Energy loss of non-thermal electrons to the lattice: why the absorbed energy does not fix the rate

The loss rate depends on the shape of the electron distribution as well as on its energy. This page computes the rate just after a short light pulse in a Pt-like model metal, first wrongly and then correctly.

CONVENTIONS AND MODEL

Energies ε are measured from the Fermi level. N is the density of states for both spins, taken as constant over the energies involved. f(ε) is the occupation, f₀ the Fermi-Dirac function at the lattice temperature Tl, and U the electron energy above that of f₀. Phonons of frequency Ω stay at Tl, with Bose occupation n(Ω). The coupling function α²F(Ω) does not depend on ε, and

λ = 2 ∫ α²F/Ω dΩ,  λ⟨ω²⟩ = 2 ∫ α²F Ω dΩ,  P = πħλ⟨ω²⟩.

P is a power. The model takes α²F ∝ Ω² up to kBθ/ħ, so ⟨ω²⟩ = (kBθ/ħ)²/2. For Pt, θ = 240 K (compiled value, Wikipedia). With an assumed λ = 0.6, P = 0.612 eV/ps. This and all later results belong to the model, not to Pt itself.

The pulse has photon energy hν = 1.5 eV and acts at Tl = 300 K. It is over before any electron collides. Absorption and stimulated emission with equal matrix elements leave

f(ε) = f₀(ε) + δ [f₀(ε − hν) + f₀(ε + hν) − 2f₀(ε)],  δ = 0.001.

For kBTl ≪ hν this is a pair of steps: occupation δ up to hν above the Fermi level, and a missing occupation δ down to hν below it. The energy moment of the bracket is (hν)², so U = Nδ(hν)².

WRONG ATTEMPT (its answer is wrong; do not reuse it)

W1. A Fermi-Dirac distribution at Te holds the excess energy U = (π²/6)N kB²(Te² − Tl²).

W2. Electron-electron scattering is fast, so give the pumped electrons the Te that matches their energy:

Te = √[Tl² + 6δ(hν)²/(π²kB²)] = 524 K.

W3. Use dU/dt = −G(Te − Tl) with G = P N kB.

W4. The initial decay time of the energy is then U/|dU/dt| = 0.191 ps. This is the wrong answer.

THE SYMPTOM

Count the excitations. For kBTl ≪ hν the pulse makes Nδhν electrons and as many holes, 2Nδhν in total. Dividing the loss rate of W3 by this number gives 6.42 P per excitation.

Now follow one electron far above the Fermi level, with empty states around it. It emits phonons at the rate 2πα²F(n + 1)dΩ and absorbs them at the rate 2πα²F n dΩ. The terms in n cancel in the net power:

2π ∫ α²F ħΩ dΩ = πħλ⟨ω²⟩ = P.

A hole far below the Fermi level gives the same result. The wrong attempt therefore takes more energy from each excitation than its phonon processes can carry away.

Weaker pumping does not cure this. As δ → 0, the wrong attempt gives each excitation the power

3hν P/(2π²kBTl),

which grows with the photon energy and falls with the lattice temperature. The direct count depends on neither.

THE FAULTY LINE

The fault is in W2. W1 and W3 are correct for a Fermi-Dirac distribution (W3 within the quasi-elastic limit below), but the distribution at this moment is a pair of steps. Matching U fixes the integral of εf. The loss rate needs the integral of f(1 − f), which equal energy does not make equal. A high electron-electron scattering rate changes f during the time that follows; it does not change the initial f.

MENDED DERIVATION

Step 1: balance the phonon processes. Write f₊ = f(ε + ħΩ). The net downward rate between ε + ħΩ and ε is

2πα²F [(n + 1) f₊(1 − f) − n f(1 − f₊)] = 2πα²F [f₊(1 − f) + n(f₊ − f)].

Each net downward transition gives ħΩ to the lattice. Since f falls from 1 to 0, ∫(f₊ − f)dε = −ħΩ. Hence

dU/dt = −N ∫ dΩ 2πα²F ħΩ [∫ f₊(1 − f)dε − nħΩ].  (A)

Electron-electron collisions conserve the total electron energy and add no term.

Step 2: take the quasi-elastic limit. Let f vary little over one phonon energy, and let nħΩ → kBTl. To leading order the downward current in energy is P[f(1 − f) + kBTl ∂f/∂ε], so phonon scattering gives

∂f/∂t = P ∂/∂ε [f(1 − f) + kBTl ∂f/∂ε].

Multiply by Nε and integrate by parts. The boundary terms vanish because the bracket vanishes far from the Fermi level:

dU/dt = −P N [∫ f(1 − f)dε − kBTl].  (B)

Step 3: check the thermal case. For a Fermi-Dirac function at Te, f(1 − f) = −kBTe ∂f/∂ε, and its integral is kBTe. Equation (B) becomes −P N kB(Te − Tl), which is W3 with its G.

Step 4: check the dilute case. Put f = f₀ + φ with small φ and ∫φdε = 0. To first order,

dU/dt = −P N ∫ tanh(ε/2kBTl) φ dε.

Far from the Fermi level the tanh is +1 for electrons, where φ > 0, and −1 for holes, where φ < 0. Each excitation loses P, in agreement with the direct count.

Step 5: insert the pumped distribution. It is a sum of three shifted Fermi functions with weights 1 − 2δ, δ and δ, which add to 1. For two such functions displaced by s, the integral of f_a(1 − f_b), averaged over the two orders of a and b, is (s/2)coth(s/2kBTl). For s → 0 it is kBTl. Summing over all pairs gives

Λ = ∫ f(1 − f)dε − kBTl
  = 2δ(1 − 2δ) hν coth(hν/2kBTl) + 2δ² hν coth(hν/kBTl) − (4δ − 6δ²) kBTl.

The correct initial rate is dU/dt = −P N Λ. For kBTl ≪ hν and δ ≪ 1, Λ → 2δhν: the number of excitations per unit N, each losing P.

SIZE OF THE ERROR

N cancels from the comparison.

Quantity | wrong | correct
Loss integral (meV) | 19.3 | 2.89
Initial decay time U/|dU/dt| (ps) | 0.191 | 1.27

The wrong attempt overstates the initial loss rate by a factor of 6.66.

The quasi-elastic limit does not cause this gap. Evaluating (A) with the full Bose occupation and the finite phonon energies of the model changes Λ by less than 1 percent.

The wrong loss rate per excitation climbs with photon energy, while the correct one stays just below P. Both are initial rates divided by the 2Nδhν excitations, at Tl = 300 K and δ = 0.001; the third curve is the wrong attempt's limit δ → 0. Weaker pumping moves the wrong rate further from the correct one.

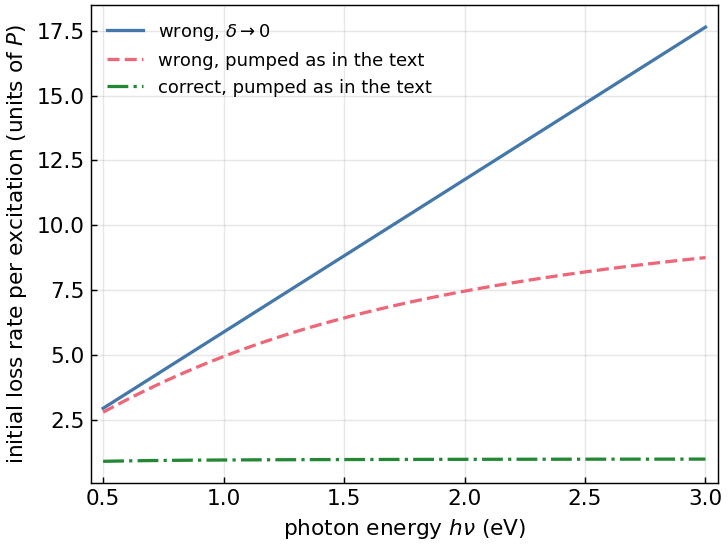

WHAT FAST ELECTRON-ELECTRON SCATTERING DOES

Let an excitation of energy E collide with other electrons at the rate K E². The model assumes a lifetime of 5 fs at E = 1 eV, which fixes K. The time to the first collision is 1/(K E²). The time to give all of E to phonons at the constant power P is E/P. The two are equal at

E* = (P/K)^(1/3) = 0.145 eV.

Above E* the electron collision comes first; below it, phonon loss is the quicker of the two. This comparison uses the constant power P and so requires E ≫ kBTl.

At E = hν the first collision takes 2.22 fs. In that time phonons remove a fraction (E*/hν)³ = 9.07 × 10⁻⁴ of the excitation's energy. The collision turns one excitation into three: the scattered electron, a second electron and a hole. They share the original energy. While all three stay far from the Fermi level compared with kBTl, each loses P, so together they lose 3P.

The cascade thus raises the loss rate by multiplying the excitations. If it reached a Fermi-Dirac distribution before any energy left, the rate would be the one in W3. That rate belongs to this later state, not to the moment after the pulse.

WEAK-PUMP RELAXATION TIMES

Two limits follow from the same equation when the disturbance is small.

1. Electrons kept thermal by their own collisions. For |Te − Tl| ≪ Tl the heat capacity is C = (π²/3)N kB²Tl, and the energy decays exponentially with

τ = C/G = πkBTl/(3ħλ⟨ω²⟩) = 139 fs.

2. No electron-electron collisions. Put x = ε/kBTl and φ = ψ/cosh(x/2). The linearised equation becomes

(kBTl/P) ∂ψ/∂t = ∂²ψ/∂x² − ψ/4 + ψ/[2cosh²(x/2)].

The operator on the right has one bound state, ψ ∝ 1/cosh(x/2), with zero decay rate. It describes a change in electron number, and ∫φdε = 0 removes it. The remaining modes are

ψ = [tanh(x/2) − 2ik] exp(ikx),  with rate (P/kBTl)(1/4 + k²).

For square-integrable ψ, the late energy decay is therefore at least as fast as an exponential with time constant

4kBTl/P = 4kBTl/(πħλ⟨ω²⟩) = 169 fs.

This bounds the late decay, not the first stage. High excitations first drift down at constant power, which is why the correct initial decay time in the table is longer.

RULE FOR USE

Compute ∫ f(1 − f)dε from the distribution present at the time in question. Replace it by kBTe when that distribution is Fermi-Dirac.